# How large is the small-sample bias of a Weibull shape fitted to breakdown times?

I stressed 30 low-k SiCOH comb structures of one layout under one fixed condition until every one of them had broken down. A maximum-likelihood fit of a two-parameter Weibull distribution, with shape and scale both free, gives a shape of 1.8. How far does the expected value of such a fit lie from the true shape, where does the shift come from, and what should I do with my number?

---

## Answer

For $n$ independent, complete Weibull lifetimes with both parameters unknown,

$$
\mathbb E[\hat\beta]=\beta\left[1+\frac{18\,(\pi^2-2\zeta(3))}{\pi^4\,n}+O(n^{-2})\right].
$$

The coefficient of $1/n$ is 1.380, so the fitted shape is too high on average at this order. The problems below build the formula and then apply it to the combs.

**Conventions.** The lifetime density is

$$
f(t)=\frac{\beta}{\eta}\left(\frac t\eta\right)^{\beta-1}e^{-(t/\eta)^\beta},\qquad t>0 .
$$

A bar is an average over the $n$ specimens, $\gamma$ is Euler's constant, $\zeta$ is the Riemann zeta function and $\psi=(\ln\Gamma)'$. The symbol $\langle f\rangle_s$ is a mean over the gamma density $x^{s-1}e^{-x}/\Gamma(s)$.

### Problem 1: Remove the unknown parameters

Show that $k=\hat\beta/\beta$ has a distribution that depends on $n$ alone, and find the equation for $k$.

**Solution.** The log-likelihood is

$$
\ell=n\ln\beta-n\beta\ln\eta+(\beta-1)\sum_i\ln t_i-\sum_i(t_i/\eta)^\beta .
$$

Setting $\partial\ell/\partial\eta=0$ gives $\hat\eta^{\hat\beta}=\overline{t^{\hat\beta}}$. With this scale inserted, $\partial\ell/\partial\beta=0$ becomes

$$
\frac1{\hat\beta}+\overline{\ln t}-\frac{\sum_i t_i^{\hat\beta}\ln t_i}{\sum_i t_i^{\hat\beta}}=0 .
$$

Define $X_i=(t_i/\eta)^\beta$ and $Y_i=\ln X_i$ with the true parameters. The $X_i$ are independent and exponential with mean 1. Since $\ln t_i=\ln\eta+Y_i/\beta$ and $t_i^{\hat\beta}=\eta^{\hat\beta}X_i^k$, the terms in $\ln\eta$ cancel. Multiplication by $\beta$ leaves

$$
g(k)\equiv\frac1k+\overline Y-W(k)=0,\qquad W(k)=\frac{\sum_i X_i^kY_i}{\sum_i X_i^k}.
$$

Neither $\beta$ nor $\eta$ appears. The derivative $W'(k)$ is the variance of the $Y_i$ under weights proportional to $X_i^k$, so

$$
g'(k)=-\frac1{k^2}-W'(k)<0 .
$$

As $k\to0^+$, $g\to+\infty$. As $k\to\infty$, $g\to\overline Y-\max_iY_i$, which is negative with probability one for $n\ge2$. There is therefore one root, and it is the likelihood maximum.

### Problem 2: Slope and curvature at the true shape

Find the large-$n$ limits of $g'(1)$ and $g''(1)$.

**Solution.** For a gamma variable of shape $s$, the cumulant generating function of its logarithm is $\ln\Gamma(s+\theta)-\ln\Gamma(s)$. The first three cumulants of the logarithm are thus $\psi(s),\psi'(s),\psi''(s)$.

At $k=1$ the weights are proportional to $X_i$. An exponential density multiplied by $x$ is the gamma density with $s=2$, so by the law of large numbers the weighted cumulants tend to

$$
b\equiv\psi(2)=1-\gamma,\qquad \sigma^2\equiv\psi'(2)=\frac{\pi^2}6-1,\qquad \kappa_3\equiv\psi''(2)=2-2\zeta(3).
$$

Differentiating the weighted variance with respect to $k$ gives the weighted third cumulant. Hence

$$
g'(1)\to-1-\sigma^2=-J,\qquad J=\frac{\pi^2}6,
$$

$$
g''(1)\to2-\kappa_3=K,\qquad K=2\zeta(3).
$$

### Problem 3: The mean of the profile score

Let $U=g(1)=1+\overline Y-W(1)$. Show that $\mathbb E[U]=1/n$ for every $n\ge2$.

**Solution.** Write $S=\sum_iX_i$ and $w_i=X_i/S$. Then

$$
W(1)=\sum_iw_i\ln X_i=\ln S+\sum_iw_i\ln w_i .
$$

The sum $S$ is gamma distributed with shape $n$, so $\mathbb E[\ln S]=\psi(n)$. Each $w_i$ has the beta density $(n-1)(1-w)^{n-2}$, with mean $1/n$. Weighting this density by $w$ produces a beta density with parameters $2$ and $n-1$, whose mean logarithm is $\psi(2)-\psi(n+1)$. Therefore

$$
\mathbb E\Big[\sum_iw_i\ln w_i\Big]=n\cdot\frac1n\,[\psi(2)-\psi(n+1)] .
$$

With $\psi(n+1)-\psi(n)=1/n$ this gives $\mathbb E[W(1)]=\psi(2)-1/n$. Since $\mathbb E[\overline Y]=\psi(1)$ and $\psi(2)-\psi(1)=1$,

$$
\mathbb E[U]=1+\psi(1)-\psi(2)+\frac1n=\frac1n .
$$

This is the first source of bias. Eliminating the fitted scale leaves a score whose mean is not zero at the true shape.

### Problem 4: Fluctuations of score and slope

Let $V=g'(1)+J$. Find $\mathbb E[U^2]$ and $\mathbb E[UV]$ to order $1/n$.

**Solution.** Put $z=Y-b$. Because $\mathbb E[Xz]=\langle z\rangle_2=0$, expanding the ratios about $\overline X=1$ gives, to first order in the fluctuations, $U\simeq\overline u$ and $V\simeq\overline v$ with

$$
u=1+(1-X)z,\qquad v=-X(z^2-\sigma^2).
$$

Both have mean zero. The next terms are products of two centred averages. They change the second moments by $O(n^{-2})$, because the mean of a product of three centred averages is $O(n^{-2})$. It remains to find $\mathbb E[u^2]$ and $\mathbb E[uv]$.

The tools are $\mathbb E[Xf]=\langle f\rangle_2$ and $\mathbb E[X^2f]=2\langle f\rangle_3$. The recurrences of $\psi$ give, for $s=3$, a mean of $z$ equal to $\tfrac12$, a variance $\sigma^2-\tfrac14$ and a third cumulant $\kappa_3+\tfrac14$. For $s=1$ the mean of $z$ is $-1$ and the variance is $J$.

*Score variance.* First, $\mathbb E[(1-X)z]=-1$. The three second moments needed are

$$
\langle z^2\rangle_1=J+1,\qquad \langle z^2\rangle_2=J-1,\qquad \langle z^2\rangle_3=\sigma^2-\tfrac14+\tfrac14=J-1 .
$$

Consequently

$$
\mathbb E[u^2]=1-2+(J+1)-2(J-1)+2(J-1)=J .
$$

*Score–slope covariance.* The factor $X$ in $v$ turns the mean into one over $s=2$:

$$
\mathbb E[uv]=-\big\langle[1+(1-X)z](z^2-\sigma^2)\big\rangle_2 .
$$

The leading 1 contributes nothing, since $\langle z^2\rangle_2=\sigma^2$. The rest is

$$
\mathbb E[uv]=-\kappa_3+\langle Xz^3\rangle_2-\sigma^2\langle Xz\rangle_2 .
$$

Under $s=2$, $\langle Xf\rangle_2=2\langle f\rangle_3$, so $\langle Xz\rangle_2=1$ and

$$
\langle Xz^3\rangle_2=2\left[\kappa_3+\tfrac14+\tfrac32\left(\sigma^2-\tfrac14\right)+\tfrac18\right]=2\kappa_3+3\sigma^2 .
$$

Thus $\mathbb E[uv]=\kappa_3+2\sigma^2=2J-K$, and

$$
\mathbb E[U^2]=\frac Jn+O(n^{-2}),\qquad \mathbb E[UV]=\frac{2J-K}n+O(n^{-2}).
$$

### Problem 5: Assemble the bias

Expand the root $k=1+\delta$ and take its mean.

**Solution.** Through second degree in the fluctuations, $g(1+\delta)=0$ reads

$$
0=U+(-J+V)\,\delta+\frac K2\,\delta^2 .
$$

The first approximation is $\delta=U/J$. Inserting it in the two smaller terms gives

$$
\delta=\frac UJ+\frac{UV}{J^2}+\frac{K\,U^2}{2J^3}+\text{terms of third and higher degree}.
$$

The means from Problems 3 and 4 yield

$$
n\,\mathbb E[\delta]\to\frac1J+\frac{2J-K}{J^2}+\frac K{2J^2}=\frac3J-\frac K{2J^2}.
$$

With $J=\pi^2/6$ and $K=2\zeta(3)$,

$$
\frac3J-\frac K{2J^2}=\frac{18}{\pi^2}-\frac{36\,\zeta(3)}{\pi^4}=\frac{18\,(\pi^2-2\zeta(3))}{\pi^4}\equiv c .
$$

The three contributions to $c$ are:

| Source | Term | Value |
|---|---|---|
| nonzero mean score | $1/J$ | 0.6079 |
| correlation of score and slope | $(2J-K)/J^2$ | 0.3274 |
| curvature of the score | $K/(2J^2)$ | 0.4443 |
| sum | $c$ | 1.380 |

### Problem 6: Control the remainder

Show that the omitted terms change $\mathbb E[\delta]$ by $O(n^{-2})$.

**Solution.** Separate typical samples from rare ones.

*Typical samples.* Let $G$ be the event that the averages entering $g$ and its derivatives at $k=1$ lie close to their expectations, and that the averages bounding $g''''$ on $\tfrac12\le k\le\tfrac32$ do so too. Suitable bounding functions are $(X^{1/2}+X^{3/2})(1+|Y|)^5$ for the numerators and $\min(X^{1/2},X^{3/2})$ for the denominator. All their moments are finite, so the probability of the complement $G^c$ is $O(n^{-r})$ for every fixed $r$.

On this interval $g'\le-1/k^2\le-\tfrac49$. If $G$ is chosen narrow enough that $|U|<\tfrac29$, the root lies inside the interval and $|\delta|\le\tfrac94|U|$. Taylor's theorem then writes $\delta$ as the second-degree expression above, plus third-degree terms, plus a remainder bounded by a constant times the fourth power of the fluctuations. Third-degree products of centred averages have mean $O(n^{-2})$, and fourth powers have mean $O(n^{-2})$.

*Rare samples.* Here a bound on large $k$ is needed. Let $T=W(1)-\overline Y$. Since $W$ increases with $k$, a root $k>1$ satisfies $1/k=W(k)-\overline Y\ge T$, so $k\le\max(1,1/T)$. Moreover

$$
T=\frac1{nS}\sum_{i<j}(X_i-X_j)(Y_i-Y_j),
$$

where every term is nonnegative. From $|\ln x-\ln x'|\ge|x-x'|/\max(x,x')$ and $\max(X_i,X_j)\le S$ it follows that

$$
T\ge\frac Q{nS^2},
$$

with $Q$ the sum of $(X_i-X_j)^2$ over nine disjoint pairs, available for $n\ge18$. Each difference has a density of at most $\tfrac12$, so the probability that $Q<q$ is at most $q^{9/2}$. This makes $\mathbb E[Q^{-4}]$ finite. By the Cauchy–Schwarz inequality

$$
\mathbb E[k^2]\le1+n^2\sqrt{\mathbb E[S^8]\,\mathbb E[Q^{-4}]}=O(n^6).
$$

A second use of that inequality, with $r=10$, bounds the contribution of $G^c$ to $\mathbb E[k]$ by $O(n^{-2})$. The retained terms $U$, $UV$ and $U^2$ are bounded by polynomials in $\max_i|Y_i|$, whose moments grow at most like $n$. The third-degree terms are polynomials in averages with bounded moments. The same inequality therefore covers them on $G^c$. This proves the stated order.

### Problem 7: Apply it to the combs

All 30 comb structures broke down, and the fitted shape is 1.8. Treat the times as independent draws from one Weibull distribution. Find the first-order bias, a corrected shape, and the effect on the time by which a fraction 0.001 has failed.

**Solution.** The relative bias is $c/n$, or 4.60 percent. Define

$$
\hat\beta_{\rm c}=\frac{\hat\beta}{1+c/n}.
$$

Its expectation is

$$
\mathbb E[\hat\beta_{\rm c}]=\beta\,\frac{1+c/n+O(n^{-2})}{1+c/n}=\beta\,[1+O(n^{-2})],
$$

so the $1/n$ bias is gone. For these combs the divisor is 1.046 and the corrected shape is **1.72**.

The correction divides the estimate by a constant, so it lowers the mean and the standard deviation by the same factor and leaves their ratio unchanged. The linear term $U/J$ has, to leading order, the standard deviation

$$
\frac1{\sqrt{nJ}}=\sqrt{\frac6{\pi^2n}},
$$

which is 14.2 percent here. The first-order bias is 0.323 of that spread.

For the early failures, the Weibull time at failed fraction $p$ is

$$
t_p=\eta\,[-\ln(1-p)]^{1/\beta}.
$$

Hold the scale at its fitted value. The raw shape gives $t_p/\eta=$ 0.0216, and the corrected shape gives 0.0181. The bracket is below 1, so a lower shape means an earlier $t_p$. The estimated time drops by 16.2 percent. This is the effect of inserting the corrected shape, and it does not make $t_p$ itself an unbiased estimate.

Finally, a first-order relative bias below 0.01 without any correction requires $n>c/$0.01, hence at least 138 combs tested to breakdown.

Bias and spread relative to $\beta$ are plotted against the number of combs $n$, with the first-order bias $c/n$ and the leading-order standard deviation $1/\sqrt{nJ}$ as the two curves. The bias lies below the spread throughout the plotted range and falls faster. Where it reaches the target of 1 percent, the spread is still 6.6 percent.

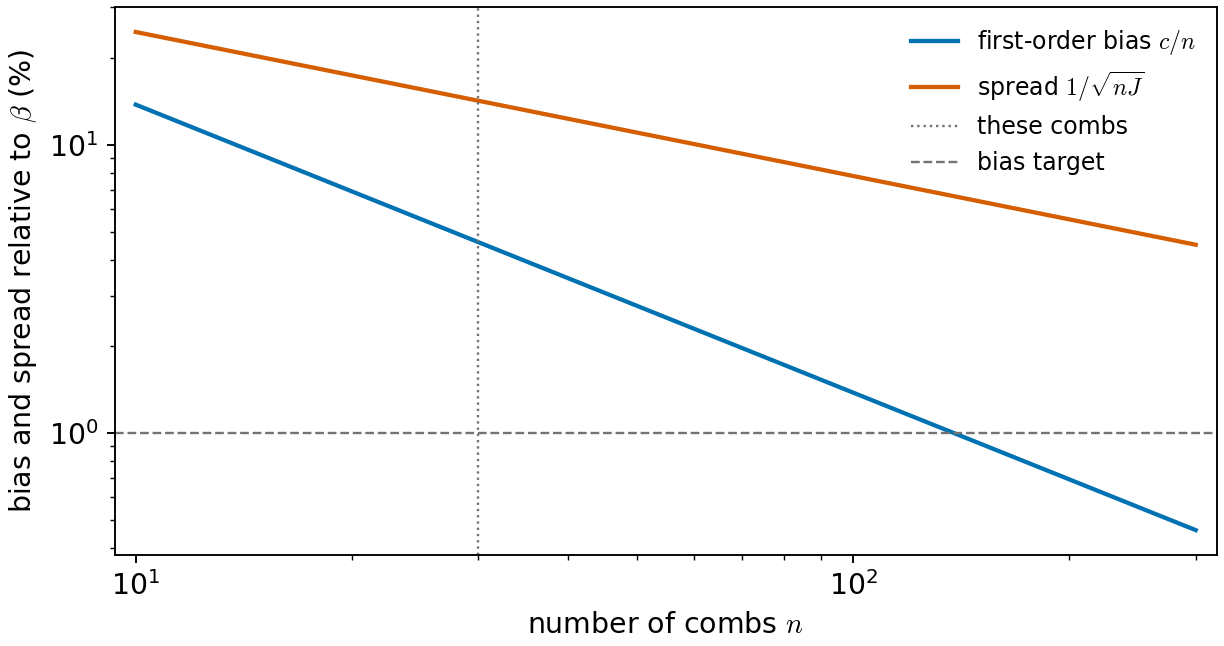

So report 1.72 as the bias-corrected shape, under the premises of independent times, one common Weibull distribution and a complete sample.